# Radiation pressure on a planar slab from the Maxwell stress tensor

A collimated beam of power $P$ falling normally on a slab at rest in vacuum pushes it with the time-averaged force

$$F=\frac{P}{c}\,(1+R-T)=\frac{P}{c}\,(2R+A),$$

where $R$, $T$ and $A=1-R-T$ are the reflected, transmitted and absorbed fractions of the power. This page derives the formula from Maxwell's equations and the Lorentz force, together with its form at oblique incidence, and evaluates it for a model of a gold-coated silicon cantilever.

## 1. Premises and conventions

We use SI units, with $\varepsilon_0\mu_0c^2=1$. The derivation rests on four premises.

1. **Geometry.** The slab fills $0<z<d$ and is held at rest, with vacuum on both sides. Light arrives from $z<0$, and none arrives from $z>d$. A positive $z$ component of force points away from the source.
2. **Material.** The slab is a linear, local, isotropic, nonmagnetic continuum. Its relative permittivity $\varepsilon(z)$ is independent of $x$ and $y$, as in a stack of flat layers. It is passive, $\operatorname{Im}\varepsilon\ge0$, and carries no static charge or current.
3. **Field.** The field is classical, has a single angular frequency $\omega$, and has reached a steady state. The vacuum wave number is $k=\omega/c=2\pi/\lambda$.
4. **Force.** The force on the slab is the Lorentz force on all of its charges and currents, free and bound.

Lower-case letters $\mathbf e$, $\mathbf b$, $\mathbf j$ denote the real electric field, magnetic field and current density. Capitals denote their complex amplitudes, as in $\mathbf e=\operatorname{Re}(\mathbf E\,e^{-i\omega t})$. With this sign convention the current density in the slab is

$$\mathbf J=-i\omega\varepsilon_0(\varepsilon-1)\,\mathbf E. \tag{1}$$

The product of two real quantities $u$ and $v$ with amplitudes $U$ and $V$ is a constant plus a term oscillating at $2\omega$. Its average over one period is the constant:

$$\langle uv\rangle=\tfrac12\operatorname{Re}(UV^*). \tag{2}$$

The stress tensor is written $\sigma_{ij}$, and repeated Cartesian indices are summed. The intensity $I$ of a plane wave is its mean power per unit area **perpendicular to its direction of travel**. The angle of incidence $\theta$ is measured from the slab normal.

## 2. From the Lorentz force to a surface integral

By premise 4 the force per unit volume is

$$\mathbf f=\rho\,\mathbf e+\mathbf j\times\mathbf b,$$

with $\rho$ the total charge density. Because $\rho$ and $\mathbf j$ include the bound sources, Gauss's law and the Ampère–Maxwell law hold with the vacuum constants, inside the slab as well as outside:

$$\rho=\varepsilon_0\nabla\cdot\mathbf e,\qquad \mathbf j=\frac{1}{\mu_0}\nabla\times\mathbf b-\varepsilon_0\,\partial_t\mathbf e.$$

Substituting them removes the sources from the force density:

$$\mathbf f=\varepsilon_0(\nabla\cdot\mathbf e)\,\mathbf e-\frac{1}{\mu_0}\,\mathbf b\times(\nabla\times\mathbf b)-\varepsilon_0\,(\partial_t\mathbf e)\times\mathbf b.$$

The product rule and Faraday's law, $\partial_t\mathbf b=-\nabla\times\mathbf e$, turn the last product into

$$(\partial_t\mathbf e)\times\mathbf b=\partial_t(\mathbf e\times\mathbf b)+\mathbf e\times(\nabla\times\mathbf e).$$

Since $\nabla\cdot\mathbf b=0$, we may add the term $(\nabla\cdot\mathbf b)\,\mathbf b/\mu_0$, which gives the electric and magnetic parts the same form:

$$\mathbf f=\varepsilon_0\big[(\nabla\cdot\mathbf e)\,\mathbf e-\mathbf e\times(\nabla\times\mathbf e)\big]+\frac{1}{\mu_0}\big[(\nabla\cdot\mathbf b)\,\mathbf b-\mathbf b\times(\nabla\times\mathbf b)\big]-\varepsilon_0\,\partial_t(\mathbf e\times\mathbf b).$$

For a differentiable vector field $\mathbf a$, expanding the double cross product gives $[\mathbf a\times(\nabla\times\mathbf a)]_i=\tfrac12\partial_i a^2-a_j\partial_j a_i$. Each square bracket is therefore a divergence:

$$\big[(\nabla\cdot\mathbf a)\,\mathbf a-\mathbf a\times(\nabla\times\mathbf a)\big]_i=\partial_j\big(a_ia_j-\tfrac12\delta_{ij}a^2\big).$$

We define the Maxwell stress tensor and the field momentum density as

$$\sigma_{ij}=\varepsilon_0\Big[e_ie_j+c^2b_ib_j-\tfrac12\delta_{ij}\big(e^2+c^2b^2\big)\Big],\qquad \mathbf g=\varepsilon_0\,\mathbf e\times\mathbf b,$$

and obtain the local balance of momentum,

$$f_i=\partial_j\sigma_{ij}-\partial_t g_i. \tag{3}$$

In the steady state $\mathbf g$ is periodic in time, so $\partial_t\mathbf g$ averages to zero over a period. We average Eq. (3), integrate it over a fixed volume and apply the divergence theorem. The mean force on the matter in the volume is

$$F_i=\oint\langle\sigma_{ij}\rangle\,\nu_j\,d\Sigma, \tag{4}$$

where $\boldsymbol\nu$ is the outward unit normal and $d\Sigma$ the element of area. By Eq. (2) the averaged tensor is

$$\langle\sigma_{ij}\rangle=\frac{\varepsilon_0}{2}\operatorname{Re}\big(E_iE_j^*+c^2B_iB_j^*\big)-\frac{\varepsilon_0}{4}\,\delta_{ij}\big(|\mathbf E|^2+c^2|\mathbf B|^2\big). \tag{5}$$

In vacuum $\mathbf f=0$, so the averaged tensor has no divergence there. The surface in Eq. (4) can thus be moved through vacuum without changing the result, and a surface that encloses a body gives the force on it from the outside fields.

## 3. The stress in front of and behind the slab

Let a plane wave arrive with its wave vector in the $xz$ plane. The slab is invariant under translations along $x$ and $y$, so the boundary conditions force all waves to share the factor $e^{ikx\sin\theta}$. In vacuum the wave vector has length $k$, which leaves two directions of travel,

$$\hat{\mathbf k}_\pm=(\sin\theta,\;0,\;\pm\cos\theta).$$

The reflection is therefore specular, and the transmitted wave is parallel to the incident one.

Each wave is transverse. We call its amplitude $\alpha_\pm$ for the electric field along $y$ (s polarisation) and $\beta_\pm$ for the electric field in the plane of incidence (p polarisation). Both symbols include the phase factor $\exp(ik\,\hat{\mathbf k}_\pm\cdot\mathbf r)$. With Faraday's law in the form $c\mathbf B_\pm=\hat{\mathbf k}_\pm\times\mathbf E_\pm$,

$$\mathbf E_\pm=(\pm\beta_\pm\cos\theta,\;\alpha_\pm,\;-\beta_\pm\sin\theta),\qquad c\mathbf B_\pm=(\mp\alpha_\pm\cos\theta,\;\beta_\pm,\;\alpha_\pm\sin\theta).$$

The mean Poynting vector $\mathbf S=\operatorname{Re}(\mathbf E\times\mathbf B^*)/(2\mu_0)$ of each wave, taken separately, has the magnitude

$$I_\pm=\tfrac12\varepsilon_0c\,\big(|\alpha_\pm|^2+|\beta_\pm|^2\big).$$

The stress is quadratic in the field, so it must be evaluated with the sum of the two waves:

$$\begin{aligned}\mathbf E&=\big((\beta_+-\beta_-)\cos\theta,\;\;\alpha_++\alpha_-,\;\;-(\beta_++\beta_-)\sin\theta\big),\\ c\mathbf B&=\big(-(\alpha_+-\alpha_-)\cos\theta,\;\;\beta_++\beta_-,\;\;(\alpha_++\alpha_-)\sin\theta\big).\end{aligned} \tag{6}$$

Two identities for complex numbers deal with the interference terms:

$$|U+V|^2+|U-V|^2=2|U|^2+2|V|^2,\qquad \operatorname{Re}\big[(U-V)(U+V)^*\big]=|U|^2-|V|^2. \tag{7}$$

**Normal stress.** Equation (5) with $i=j=z$ reads

$$\langle\sigma_{zz}\rangle=\frac{\varepsilon_0}{4}\Big[|E_z|^2-|E_x|^2-|E_y|^2+c^2\big(|B_z|^2-|B_x|^2-|B_y|^2\big)\Big].$$

Inserting Eq. (6) and using $\sin^2\theta-1=-\cos^2\theta$ gives

$$\langle\sigma_{zz}\rangle=-\frac{\varepsilon_0\cos^2\theta}{4}\Big[|\alpha_++\alpha_-|^2+|\alpha_+-\alpha_-|^2+|\beta_++\beta_-|^2+|\beta_+-\beta_-|^2\Big].$$

By the first identity in Eq. (7),

$$\langle\sigma_{zz}\rangle=-\frac{I_++I_-}{c}\cos^2\theta. \tag{8}$$

The interference terms have cancelled. The normal stress is independent of $z$ and of the phase of the reflected wave, even where the two waves form a standing pattern.

**Shear stress.** The off-diagonal component in the plane of incidence is

$$\langle\sigma_{xz}\rangle=-\frac{\varepsilon_0}{2}\sin\theta\cos\theta\,\operatorname{Re}\big[(\beta_+-\beta_-)(\beta_++\beta_-)^*+(\alpha_+-\alpha_-)(\alpha_++\alpha_-)^*\big].$$

The second identity in Eq. (7) reduces it to

$$\langle\sigma_{xz}\rangle=-\frac{I_+-I_-}{c}\sin\theta\cos\theta. \tag{9}$$

For the remaining component, put $W=(\alpha_++\alpha_-)(\beta_++\beta_-)^*$. Then $\langle\sigma_{yz}\rangle=\tfrac12\varepsilon_0\sin\theta\,\operatorname{Re}(W^*-W)=0$.

**Energy flux.** The same identity, applied to $S_z=\operatorname{Re}(E_xB_y^*-E_yB_x^*)/(2\mu_0)$, gives

$$S_z=(I_+-I_-)\cos\theta. \tag{10}$$

Equations (8) to (10) hold for any polarisation, since no relation between $\alpha_\pm$ and $\beta_\pm$ was used.

## 4. Force per unit area under a plane wave

Let the incident intensity be $I$. We define $R$ and $T$ as the ratios of the reflected and transmitted intensities to $I$, for the given angle and polarisation. The three waves make the same angle with the normal, so these are also ratios of power. The two vacuum regions then contain:

| Region | $I_+$ | $I_-$ |
|---|---|---|
| front, $z<0$ | $I$ | $RI$ |
| back, $z>d$ | $TI$ | $0$ |

By Poynting's theorem, the mean power absorbed per unit area of slab is the flux $S_z$ in front minus the flux behind. Equation (10) gives $(1-R-T)\,I\cos\theta$. The incident power per unit area of slab is $I\cos\theta$, so the absorbed fraction is

$$A=1-R-T. \tag{11}$$

By Eqs. (1) and (2) the power dissipated per unit volume is

$$\langle\mathbf j\cdot\mathbf e\rangle=\tfrac12\,\omega\varepsilon_0\operatorname{Im}\varepsilon\;|\mathbf E|^2, \tag{12}$$

and passivity therefore implies $A\ge0$.

Now apply Eq. (4) to a rectangular box with one face at $z_1<0$ and the opposite face at $z_2>d$. The common phase factor $e^{ikx\sin\theta}$ drops out of Eq. (5), so the averaged stress is independent of $x$ and $y$, inside the slab too. Opposite side walls have equal stress and opposite normals, and their contributions cancel. The outward normal is $-\hat{\mathbf z}$ on the front face and $+\hat{\mathbf z}$ on the back face. The force per unit area of slab is thus

$$p_i=\langle\sigma_{iz}\rangle_{z_2}-\langle\sigma_{iz}\rangle_{z_1}.$$

Inserting the intensities of the table into Eqs. (8) and (9) gives $p_y=0$ and

$$p_z=\frac{I}{c}\,(1+R-T)\cos^2\theta,\qquad p_x=\frac{I}{c}\,A\sin\theta\cos\theta. \tag{13}$$

An opaque slab has $T=0$ and $A=1-R$. The normal pressure and the tangential force per unit area on an **opaque specular surface** are therefore

$$\boxed{p_z=\frac{I}{c}\,(1+R)\cos^2\theta},\qquad p_x=\frac{I}{c}\,(1-R)\sin\theta\cos\theta. \tag{14}$$

An area $\Sigma$ of the slab intercepts the power $P=I\Sigma\cos\theta$. Multiplying Eq. (13) by $\Sigma$ expresses the force on that area through this power:

$$F_z=\frac{P}{c}\,(1+R-T)\cos\theta,\qquad F_x=\frac{P}{c}\,A\sin\theta. \tag{15}$$

One of the two cosines in the pressure thus accounts for the spreading of the power over the tilted surface. A slab without absorption is pushed along its normal. A slab with $R=T=0$ is pushed along the incident direction with a force of magnitude $P/c$.

## 5. A beam of finite width

A finite beam is a superposition of plane waves with different transverse wave vectors $\mathbf q=(q_x,q_y)$. We add two premises. The incident beam consists of propagating waves, $|\mathbf q|<k$, each with $\sin\theta=|\mathbf q|/k$. The slab is taken in the limit of being much wider than the beam, in which the fields at its edges tend to zero.

The box of Section 4 can now be widened until its side walls lie beyond the edges, where they contribute nothing. Its surface encloses the slab and lies wholly in vacuum. Equation (4) becomes the integral of $\langle\sigma_{iz}\rangle$ over the plane $z_2$ minus the integral over the plane $z_1$.

Every term of Eq. (5) has the form $UV^*$. With the transverse Fourier transform $\tilde U(\mathbf q)=\int U\,e^{-i(q_xx+q_yy)}\,dx\,dy$, Parseval's theorem states that

$$\int UV^*\,dx\,dy=\int\tilde U(\mathbf q)\,\tilde V^*(\mathbf q)\,\frac{d^2q}{(2\pi)^2}.$$

Components with different $\mathbf q$ therefore contribute separately to the force, and likewise to the power. The slab conserves $\mathbf q$, and a rotation about $z$ brings each component into the geometry of Section 3 without changing its normal force. Adding the contributions from Eq. (15) gives

$$F_z=\frac1c\int(1+R-T)\cos\theta\;dP,$$

where $dP$ is the incident power in the element $d^2q$, and $R$ and $T$ belong to the direction and polarisation of that element.

In the collimated limit at normal incidence the power is concentrated at $\mathbf q=0$. The integrand then takes its value at $\theta=0$, and $\int dP=P$. Writing $F$ for $F_z$ and using $1-T=R+A$ from Eq. (11), we arrive at

$$\boxed{F=\frac{P}{c}\,(1+R-T)=\frac{P}{c}\,(2R+A)}. \tag{16}$$

In this limit the force is independent of the beam profile. Reflected power contributes $2/c$ per unit of power, absorbed power contributes $1/c$, and transmitted power contributes nothing. Since $R$, $T$ and $A$ are non-negative and $2R+A=2-2T-A$, the force obeys

$$0\le F\le\frac{2P}{c}.$$

The lower bound is reached for $T=1$ and the upper bound for $R=1$.

## 6. The fields and the force inside the slab

To use Eq. (16) we need $R$ and $T$ at normal incidence. Take $\mathbf E=E(z)\,\hat{\mathbf x}$ and $c\mathbf B=h(z)\,\hat{\mathbf y}$, so that $h$ has the units of an electric field. Faraday's law and the Ampère–Maxwell law with the current of Eq. (1) become

$$\frac{dE}{dz}=ikh,\qquad \frac{dh}{dz}=ik\varepsilon E. \tag{17}$$

Both $E$ and $h$ are tangential components and are continuous at the interfaces.

In a uniform layer $m$ of thickness $d_m$ and refractive index $n_m=\sqrt{\varepsilon_m}$, with $\operatorname{Im}n_m\ge0$, the solutions are $E\propto e^{\pm in_mkz}$ with $h=\pm n_mE$. Eliminating the two amplitudes relates the fields on the two faces of the layer:

$$\begin{pmatrix}E\\h\end{pmatrix}_{\text{front}}=M_m\begin{pmatrix}E\\h\end{pmatrix}_{\text{back}},\qquad M_m=\begin{pmatrix}\cos\phi_m&-\dfrac{i}{n_m}\sin\phi_m\\-in_m\sin\phi_m&\cos\phi_m\end{pmatrix},\qquad \phi_m=n_mkd_m.$$

Let $E_0$ be the incident amplitude, and let $r$ and $\tau$ be the amplitude coefficients of reflection and transmission. The pair $(E,h)$ equals $E_0(1+r,\,1-r)$ at $z=0$ and $E_0(\tau,\tau)$ at $z=d$. For two layers, with layer 1 facing the source, define

$$\begin{pmatrix}\xi\\\eta\end{pmatrix}=M_1M_2\begin{pmatrix}1\\1\end{pmatrix}.$$

Continuity requires $1+r=\tau\xi$ and $1-r=\tau\eta$. Adding and subtracting these gives

$$r=\frac{\xi-\eta}{\xi+\eta},\qquad \tau=\frac{2}{\xi+\eta},\qquad R=|r|^2,\qquad T=|\tau|^2. \tag{18}$$

The same fields show where the force acts. The electric field has no divergence and no component normal to the interfaces, so $\rho=0$ and the force density is $\mathbf j\times\mathbf b$. With Eqs. (1) and (2),

$$\langle f_z\rangle=\tfrac12\operatorname{Re}(J_xB_y^*)=\frac{\varepsilon_0k}{2}\operatorname{Im}\big[(\varepsilon-1)Eh^*\big].$$

We integrate this density and that of Eq. (12) over layer $m$ and divide by $I=\tfrac12\varepsilon_0c|E_0|^2$. The Lorentz force on the layer and the fraction of the power it absorbs are

$$F_m=\frac{P}{c}\,\frac{k}{|E_0|^2}\int_m\operatorname{Im}\big[(\varepsilon-1)Eh^*\big]\,dz,\qquad A_m=\frac{k}{|E_0|^2}\int_m\operatorname{Im}\varepsilon\;|E|^2\,dz. \tag{19}$$

Equation (17) implies

$$\frac{d}{dz}\big(|E|^2+|h|^2\big)=-2k\operatorname{Im}\big[(\varepsilon-1)Eh^*\big],$$

so the sum of the layer forces is fixed by the values on the outer faces:

$$\sum_mF_m=\frac{P}{2c}\Big(|1+r|^2+|1-r|^2-2|\tau|^2\Big)=\frac{P}{c}\,(1+R-T).$$

The volume integral of the Lorentz force thus reproduces Eq. (16).

## 7. Illustration: a gold-coated silicon cantilever

A beam of power 1 mW and wavelength 633 nm falls normally on the coated face of a cantilever. We treat the beam as collimated and the cantilever as a wide slab in the sense of Section 5. The thicknesses and refractive indices in the table are assumed round parameters, so all results below belong to this model.

| Layer | Thickness (nm) | $\operatorname{Re}n_m$ | $\operatorname{Im}n_m$ |
|---|---|---|---|
| 1, standing for the gold coating | 50 | 0.2 | 3.4 |
| 2, standing for the silicon | 1000 | 3.9 | 0.02 |

**Force.** Equations (18) and (11) give $R$ = 0.8574, $T$ = 0.0501 and $A$ = 0.0925. The force scale is $P/c$ = 3.336 pN, and $2R+A$ = 1.807. By Eq. (16) the force is

$F$ = **6.028 pN**,

which is 90.4 % of the upper bound $2P/c$. Evaluating the integrals of Eq. (19) with the exponential solutions of Section 6 divides the absorption and the force between the layers, and the sums agree with $A$ and $F$:

| Layer | $A_m$ | $F_m$ (pN) |
|---|---|---|
| 1 | 0.0456 | 5.029 |
| 2 | 0.0469 | 0.999 |
| sum | 0.0925 | 6.028 |

**Deflection.** We model the cantilever as an Euler–Bernoulli beam of two bonded layers, in uniaxial stress and with small slopes. Its temperature is held fixed, so the deflection computed here is the elastic response to $F$. The assumed width is $w$ = 30 µm. The force acts as a point load on the centre line, at an assumed distance $L$ = 200 µm from the clamp.

Both layers are taken as cubic crystals with [100] along the length. Setting the transverse stresses to zero makes each transverse strain $-C_{12}/(C_{11}+C_{12})$ times the axial strain. Young's modulus is then

$$Y=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}.$$

The compiled values for gold, $C_{11}$ = 192.44 GPa and $C_{12}$ = 162.98 GPa (Blaschke), give $Y_1$ = 43.0 GPa. Those for silicon, $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018), give $Y_2$ = 130 GPa.

With no axial load, the neutral plane $z_0$ lies at the mean of $z$ weighted by $Y$. The centres of the layers are $(d_1+d_2)/2$ apart, and the bending stiffness is

$$D=w\int_0^d Y\,(z-z_0)^2\,dz=w\left[\frac{Y_1d_1^3+Y_2d_2^3}{12}+\frac{Y_1d_1\,Y_2d_2}{Y_1d_1+Y_2d_2}\,\frac{(d_1+d_2)^2}{4}\right].$$

With $x$ measured from the clamp, the displacement $\zeta(x)$ obeys the moment balance $D\zeta''=F\,(L-x)$, with $\zeta(0)=\zeta'(0)=0$. Integrating twice gives

$$\zeta(L)=\frac{FL^3}{3D}=\frac{P}{c}\,\frac{2R+A}{K},\qquad K=\frac{3D}{L^3}.$$

The model has the spring constant $K$ = 0.128 N/m. The radiation force of 6.03 pN therefore displaces the illuminated point by **46.9 pm** in the direction of the beam.

How much more force would a thicker coating give? The plot shows $F$ and its two parts, $2RP/c$ and $AP/c$, against $d_1$, with $P$ = 1 mW, $\lambda$ = 633 nm, $d_2$ = 1000 nm and the refractive indices held fixed. Reflection supplies most of the force throughout, and after a shallow dip for very thin coatings $F$ rises through 6.03 pN at $d_1$ = 50 nm and levels off near 6.47 pN, short of the bound $2P/c$ = 6.67 pN because even an opaque coating absorbs part of the light.

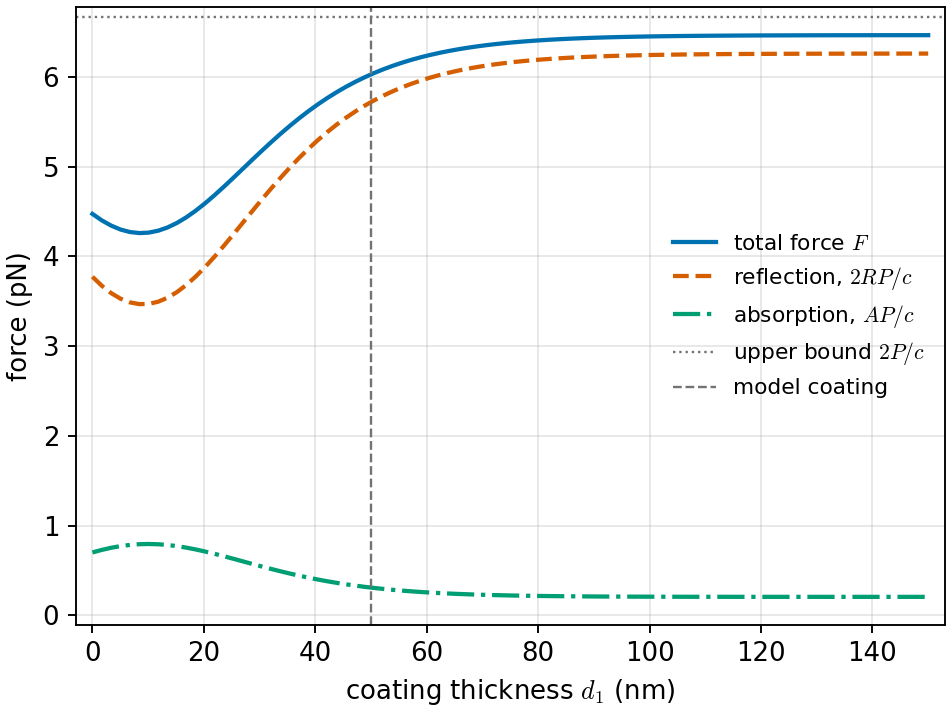

